\section{Surface capture in competition with bulk sinks}

An interstitial released beneath a Si/SiO$_2$ interface can end in two ways: it is captured at the interface, or it is removed by a sink in the silicon. This section derives the probability of the first outcome as a function of the starting depth, first from the diffusion equation and then from a hopping model that gives the surface recombination velocity a microscopic meaning.

\subsection{Premises and conventions}

The silicon fills the half-space $y>0$, and the interface is the plane $y=0$. The letter $y$ denotes the running depth of an interstitial and $x>0$ its starting depth. Four premises are used.

\begin{enumerate}
\item The interstitial diffuses with a constant, uniform diffusivity $D$ and without drift.
\item Bulk sinks remove it at the constant rate $1/\tau$, at every depth and at every time. The time $\tau$ is the bulk lifetime.
\item The interface removes it irreversibly. The probability captured per unit time is $s$ times the probability density at the interface, where $s>0$ is the surface recombination velocity.
\item Interstitials move independently of each other, and the anneal lasts until each has been captured by one of the two kinds of sink.
\end{enumerate}

All coefficients are independent of the lateral position, so the lateral coordinates can be integrated out and the depth alone matters. Let $c(y,t)$ be the probability density, per unit depth, that the interstitial is still free at time $t$ and is at depth $y$. Premises 1 and 2 give
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial y^2}-\frac{c}{\tau},
\qquad c(y,0)=\delta(y-x).
\label{eq:diff}
\end{equation}
The flux in the direction of increasing $y$ is $-D\,\partial c/\partial y$. The flux into the interface points the other way, so premise 3 reads
\begin{equation}
D\left.\frac{\partial c}{\partial y}\right|_{y=0}=s\,c(0,t).
\label{eq:bc}
\end{equation}
At great depth $c$ and its derivative vanish. The probabilities of capture at the interface and in the bulk are the time integrals of the two loss rates:
\begin{equation}
P(x)=\int_0^\infty s\,c(0,t)\,dt,\qquad
P_{\rm b}(x)=\frac1\tau\int_0^\infty\!dt\int_0^\infty\!dy\;c(y,t).
\label{eq:defs}
\end{equation}

\subsection{The two outcomes exhaust the possibilities}

Let $N(t)=\int_0^\infty c\,dy$ be the probability that the interstitial is still free. Integration of \eqref{eq:diff} over depth, with \eqref{eq:bc} at the lower limit, gives
\begin{equation}
\frac{dN}{dt}=-s\,c(0,t)-\frac{N}{\tau}.
\label{eq:balance}
\end{equation}
Multiplication by $e^{t/\tau}$ turns this into
\begin{equation}
\frac{d}{dt}\left(N e^{t/\tau}\right)=-s\,c(0,t)\,e^{t/\tau}\le 0 .
\end{equation}
Since $N(0)=1$, it follows that
\begin{equation}
N(t)\le e^{-t/\tau}.
\label{eq:bound}
\end{equation}
Hence $N$ tends to zero, and the time integral of \eqref{eq:balance} is
\begin{equation}
P(x)+P_{\rm b}(x)=1 .
\label{eq:sum}
\end{equation}

\subsection{Removing the time variable}

The probability $P$ requires the time integral of $c(0,t)$, not its detailed time dependence. Define
\begin{equation}
g(y)=\int_0^\infty c(y,t)\,dt ,
\end{equation}
so that $g(y)\,dy$ is the mean time which the interstitial spends between $y$ and $y+dy$.

This integral converges. Write $c=e^{-t/\tau}u$. Substitution in \eqref{eq:diff} shows that $u$ obeys the diffusion equation without bulk loss, with the same initial and boundary conditions. Let $u_{\rm r}$ be the corresponding density for a reflecting interface. The difference $u_{\rm r}-u$ starts from zero and is fed at $y=0$ by the non-negative flux $s\,u(0,t)$, so it is nowhere negative. The method of images therefore gives
\begin{equation}
u\le u_{\rm r}=\frac{e^{-(y-x)^2/4Dt}+e^{-(y+x)^2/4Dt}}{\sqrt{4\pi Dt}}
\le\frac{1}{\sqrt{\pi Dt}} .
\end{equation}
Thus $c\le e^{-t/\tau}/\sqrt{\pi Dt}$, which is integrable over all times. The function $g$ is bounded, and by dominated convergence it vanishes as $y\to\infty$.

Now integrate \eqref{eq:diff} over time. The left side gives $c(y,\infty)-c(y,0)=-\delta(y-x)$. With the diffusion length
\begin{equation}
L=\sqrt{D\tau}
\end{equation}
and after division by $D$, the result is
\begin{equation}
\frac{d^2g}{dy^2}-\frac{g}{L^2}=-\frac{1}{D}\,\delta(y-x),
\qquad D\,g'(0)=s\,g(0).
\label{eq:green}
\end{equation}
The wanted probability is $P(x)=s\,g(0)$.

\subsection{Solution}

Introduce the dimensionless ratio
\begin{equation}
\beta=\frac{sL}{D}.
\end{equation}
Between the interface and the starting point, $0\le y<x$, the general solution of \eqref{eq:green} is a combination of $\cosh(y/L)$ and $\sinh(y/L)$. The value at $y=0$ fixes the first coefficient as $g(0)$. The boundary condition $g'(0)=(\beta/L)\,g(0)$ fixes the second:
\begin{equation}
g(y)=g(0)\left[\cosh\frac yL+\beta\sinh\frac yL\right],\qquad 0\le y\le x.
\label{eq:left}
\end{equation}
Beyond the starting point the growing exponential is excluded because $g$ vanishes at great depth. Continuity at $y=x$ then gives
\begin{equation}
g(y)=g(x)\,e^{-(y-x)/L},\qquad y\ge x.
\label{eq:right}
\end{equation}
One constant, $g(0)$, is left. Integration of \eqref{eq:green} across $y=x$ shows that the slope jumps by
\begin{equation}
g'(x^+)-g'(x^-)=-\frac1D .
\label{eq:jump}
\end{equation}
The two slopes follow from \eqref{eq:right} and \eqref{eq:left}:
\begin{align}
g'(x^+)&=-\frac{g(0)}{L}\left[\cosh\frac xL+\beta\sinh\frac xL\right],\\
g'(x^-)&=\frac{g(0)}{L}\left[\sinh\frac xL+\beta\cosh\frac xL\right].
\end{align}
In their difference the hyperbolic functions combine to $\cosh(x/L)+\sinh(x/L)=e^{x/L}$, and \eqref{eq:jump} becomes
\begin{equation}
\frac{g(0)}{L}\,(1+\beta)\,e^{x/L}=\frac1D
\quad\Longrightarrow\quad
g(0)=\frac{L}{D}\,\frac{e^{-x/L}}{1+\beta}.
\label{eq:g0}
\end{equation}
Multiplication by $s$ gives $P=\beta e^{-x/L}/(1+\beta)$, or
\begin{equation}
\boxed{\,P(x)=\frac{e^{-x/L}}{1+\dfrac{D}{sL}},\qquad L=\sqrt{D\tau}\,}
\label{eq:main}
\end{equation}

The bulk share can be calculated separately from \eqref{eq:defs}. The parts above and below the starting point contribute
\begin{align}
\int_0^x g\,dy&=g(0)L\left[\sinh\frac xL+\beta\left(\cosh\frac xL-1\right)\right],\\
\int_x^\infty g\,dy&=g(0)L\left[\cosh\frac xL+\beta\sinh\frac xL\right].
\end{align}
Their sum is $g(0)L\,[(1+\beta)e^{x/L}-\beta]$. Division by $\tau=L^2/D$ and use of \eqref{eq:g0} give
\begin{equation}
P_{\rm b}(x)=1-\frac{\beta}{1+\beta}\,e^{-x/L},
\end{equation}
in agreement with \eqref{eq:sum}.

\subsection{The same result from hopping}

Let the interstitial occupy planes $j=0,1,2,\dots$ at depths $ja$. It hops to each neighbouring plane at rate $\nu$. From plane 0 it can hop inward at rate $\nu$ or be captured by the interface at rate $k$. On each plane the bulk sinks remove it at rate $1/\tau$.

The mean square displacement of the free walk in time $t$ is $2\nu a^2t$, and comparison with $2Dt$ gives $D=\nu a^2$. If plane 0 is occupied with probability $p_0$, the density there is $p_0/a$ and the capture rate is $kp_0=(ka)(p_0/a)$. Hence
\begin{equation}
s=ka .
\end{equation}

Let $P_j$ be the probability of eventual capture at the interface from plane $j$. Each possible first event occurs with a probability proportional to its rate, so
\begin{align}
\left(2\nu+\frac1\tau\right)P_j&=\nu P_{j+1}+\nu P_{j-1},\qquad j\ge1,\label{eq:hop}\\
\left(\nu+k+\frac1\tau\right)P_0&=\nu P_1+k .\label{eq:hop0}
\end{align}
The trial form $P_j=P_0\lambda^j$ solves \eqref{eq:hop} if $\lambda+1/\lambda=2+1/(\nu\tau)=2+a^2/L^2$. The two roots are reciprocal. The one above unity would make $P_j$ unbounded, which a probability cannot be. The other root is
\begin{equation}
\lambda=\left[\sqrt{1+\frac{a^2}{4L^2}}-\frac{a}{2L}\right]^2 .
\label{eq:lambda}
\end{equation}
Equation \eqref{eq:hop0} with $P_1=\lambda P_0$ then yields
\begin{equation}
P_0=\frac{k}{k+1/\tau+\nu(1-\lambda)}
=\frac{s}{s+a/\tau+D(1-\lambda)/a}.
\label{eq:P0}
\end{equation}
The second form follows from multiplying numerator and denominator by $a$.

Now let $a\to0$ with $D$, $s$ and $\tau$ fixed. Expansion of \eqref{eq:lambda} gives $\lambda=1-a/L+O(a^2)$. Therefore $(1-\lambda)/a\to1/L$, while $a/\tau\to0$, and
\begin{equation}
P_0\to\frac{s}{s+D/L}=\frac{1}{1+D/(sL)} .
\end{equation}
At fixed depth $x=ja$ the remaining factor is $\lambda^{x/a}\to e^{-x/L}$. The product is \eqref{eq:main}.

This route also separates the two factors of the result. The exponential is the probability of reaching the interface region at all before a bulk sink acts. The second factor is the probability of capture for an interstitial that is already there: the surface velocity $s$ competes with the velocity $D/L$ that describes loss into the bulk.

\subsection{Consequences}

\paragraph{Limits.} For $s\to\infty$ the interface is a perfect sink and $P\to e^{-x/L}$. For $\beta\to0$ at fixed $x/L$, $P/\beta\to e^{-x/L}$, so capture is proportional to $s$. For $\tau\to\infty$ at fixed $x$, $D$ and $s>0$, the length $L$ diverges and $P\to1$: without bulk sinks, slow surface capture delays the outcome but does not change it.

\paragraph{Equivalent depth.} A finite $s$ acts like a perfect sink placed farther away. Writing $P=e^{-(x+\ell)/L}$ gives
\begin{equation}
\ell=L\ln\left(1+\frac{D}{sL}\right)<\frac Ds ,
\label{eq:ell}
\end{equation}
where the inequality is $\ln(1+z)<z$ for $z>0$.

\paragraph{Depth of equal shares.} Setting $P=1/2$ in \eqref{eq:main} gives
\begin{equation}
x_{1/2}=L\ln\frac{2\beta}{1+\beta}.
\label{eq:half}
\end{equation}
This depth is positive if and only if $\beta>1$. For $\beta<1$ the bulk takes the larger share at every starting depth.

\paragraph{Time of capture.} Let $\kappa=1/\tau$. Since $c=e^{-\kappa t}u$ and $u$ does not depend on $\kappa$, differentiating $P=\int_0^\infty s\,u(0,t)e^{-\kappa t}dt$ brings down a factor $-t$. The mean capture time of those interstitials that reach the interface sink is therefore
\begin{equation}
\bar t=-\frac{\partial\ln P}{\partial\kappa}.
\end{equation}
In terms of $\kappa$ the result \eqref{eq:main} reads
\begin{equation}
\ln P=-x\sqrt{\frac{\kappa}{D}}-\ln\left(1+\frac{\sqrt{D\kappa}}{s}\right).
\end{equation}
Differentiation and the substitutions $\sqrt{D/\kappa}=L$ and $\sqrt{D\kappa}=D/L$ give
\begin{equation}
\bar t=\frac{xL}{2D}+\frac{L}{2(s+D/L)}
=\frac{\tau}{2}\left[\frac xL+\frac{1}{1+\beta}\right].
\label{eq:time}
\end{equation}

\paragraph{Effect of the diffusivity.} At fixed $x$, $s$ and $\tau$, both $L$ and $D/(sL)$ are proportional to $\sqrt D$. Hence
\begin{equation}
\frac{\partial\ln P}{\partial\ln D}=\frac12\left[\frac xL-\frac{1}{1+\beta}\right].
\label{eq:sensD}
\end{equation}
Faster diffusion raises the capture probability of an interstitial with $x/L>1/(1+\beta)$. It lowers that of a shallower one, because escape from the interface region into the bulk becomes easier.

\paragraph{Extended source.} Let $Q$ interstitials per unit area be distributed uniformly over a layer of thickness $w$ centred at depth $x_{\rm m}\ge w/2$. By premise 4 the captured numbers add, so the number captured by the interface per unit area is
\begin{equation}
Q_{\rm s}=\frac{Q}{w}\int_{x_{\rm m}-w/2}^{x_{\rm m}+w/2}P(x)\,dx
=Q\,P(x_{\rm m})\,\frac{\sinh(w/2L)}{w/2L}.
\label{eq:layer}
\end{equation}
Because $\sinh z>z$ for $z>0$, spreading the source at fixed mean depth increases the captured number.

\subsection{Numerical illustration}

Consider a model of interstitials under a Si/SiO$_2$ interface during an isothermal anneal. The assumed parameters are a diffusivity $D$ of 2 × 10⁻¹⁰ cm$^2$/s, a bulk lifetime $\tau$ of 1 s and a surface recombination velocity $s$ of 5 × 10⁻⁵ cm/s. The results below belong to this model. The given starting depth is 60 nm.

The diffusion length is $L=\sqrt{D\tau}$, which is 141 nm, and the ratio $\beta=sL/D$ is 3.54. The two factors of \eqref{eq:main} are

\begin{itemize}
\item $e^{-x/L}$: 0.654;
\item $[1+D/(sL)]^{-1}$: 0.780.
\end{itemize}

Their product is the capture probability, 0.510; the bulk sinks take the remaining 0.490. The finite surface velocity is equivalent, by \eqref{eq:ell}, to an additional depth $\ell$ of 35.2 nm in front of a perfect sink, which is below the bound $D/s$ of 40 nm. The depth of equal shares from \eqref{eq:half} is 62.8 nm.

Only the curve for the smallest surface velocity stays below $P=1/2$ at every starting depth. The figure shows $P(x)$ from \eqref{eq:main} for a perfect sink, for the assumed $s$ of 5 × 10⁻⁵ cm/s and for one fifth of it, where $\beta$ is 0.707; the diffusivity and the bulk lifetime are held at 2 × 10⁻¹⁰ cm$^2$/s and 1 s. The vertical line marks the depth $x_{1/2}$ at which the curve for the assumed $s$ crosses one half.

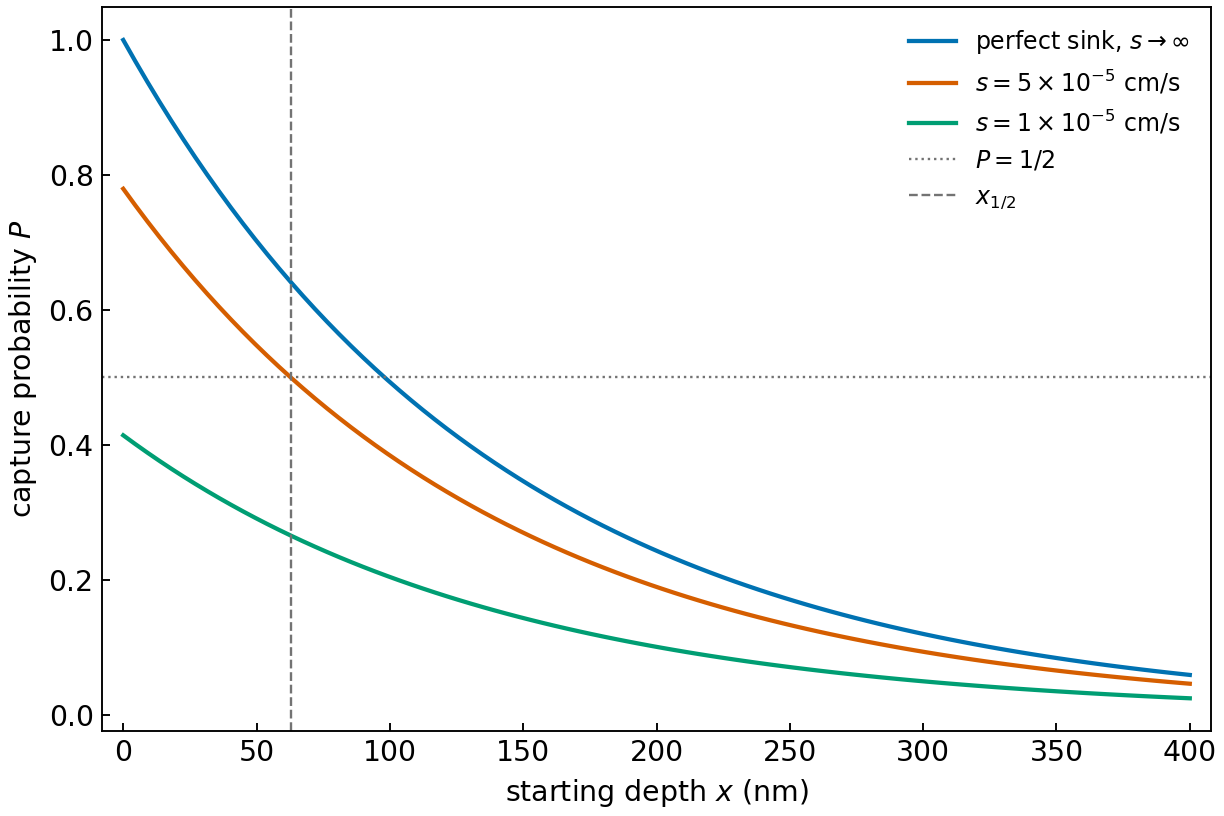

The mean time to capture at the interface, from \eqref{eq:time}, is 0.322 s. For a given anneal time of 10 s, the bound \eqref{eq:bound} limits the probability of still being free at the end to at most 4.54 × 10⁻⁵. The capture that the infinite-time integral adds to the actual anneal cannot exceed this same value.

Finally, let a given areal density of 10¹³ cm$^{-2}$ be spread uniformly over a layer of thickness 40 nm centred at the same depth. Equation \eqref{eq:layer} assigns 5.12 × 10¹² cm$^{-2}$ to the interface and 4.88 × 10¹² cm$^{-2}$ to the bulk sinks. The spreading multiplies the captured number by 1.003 relative to a source concentrated at the central depth.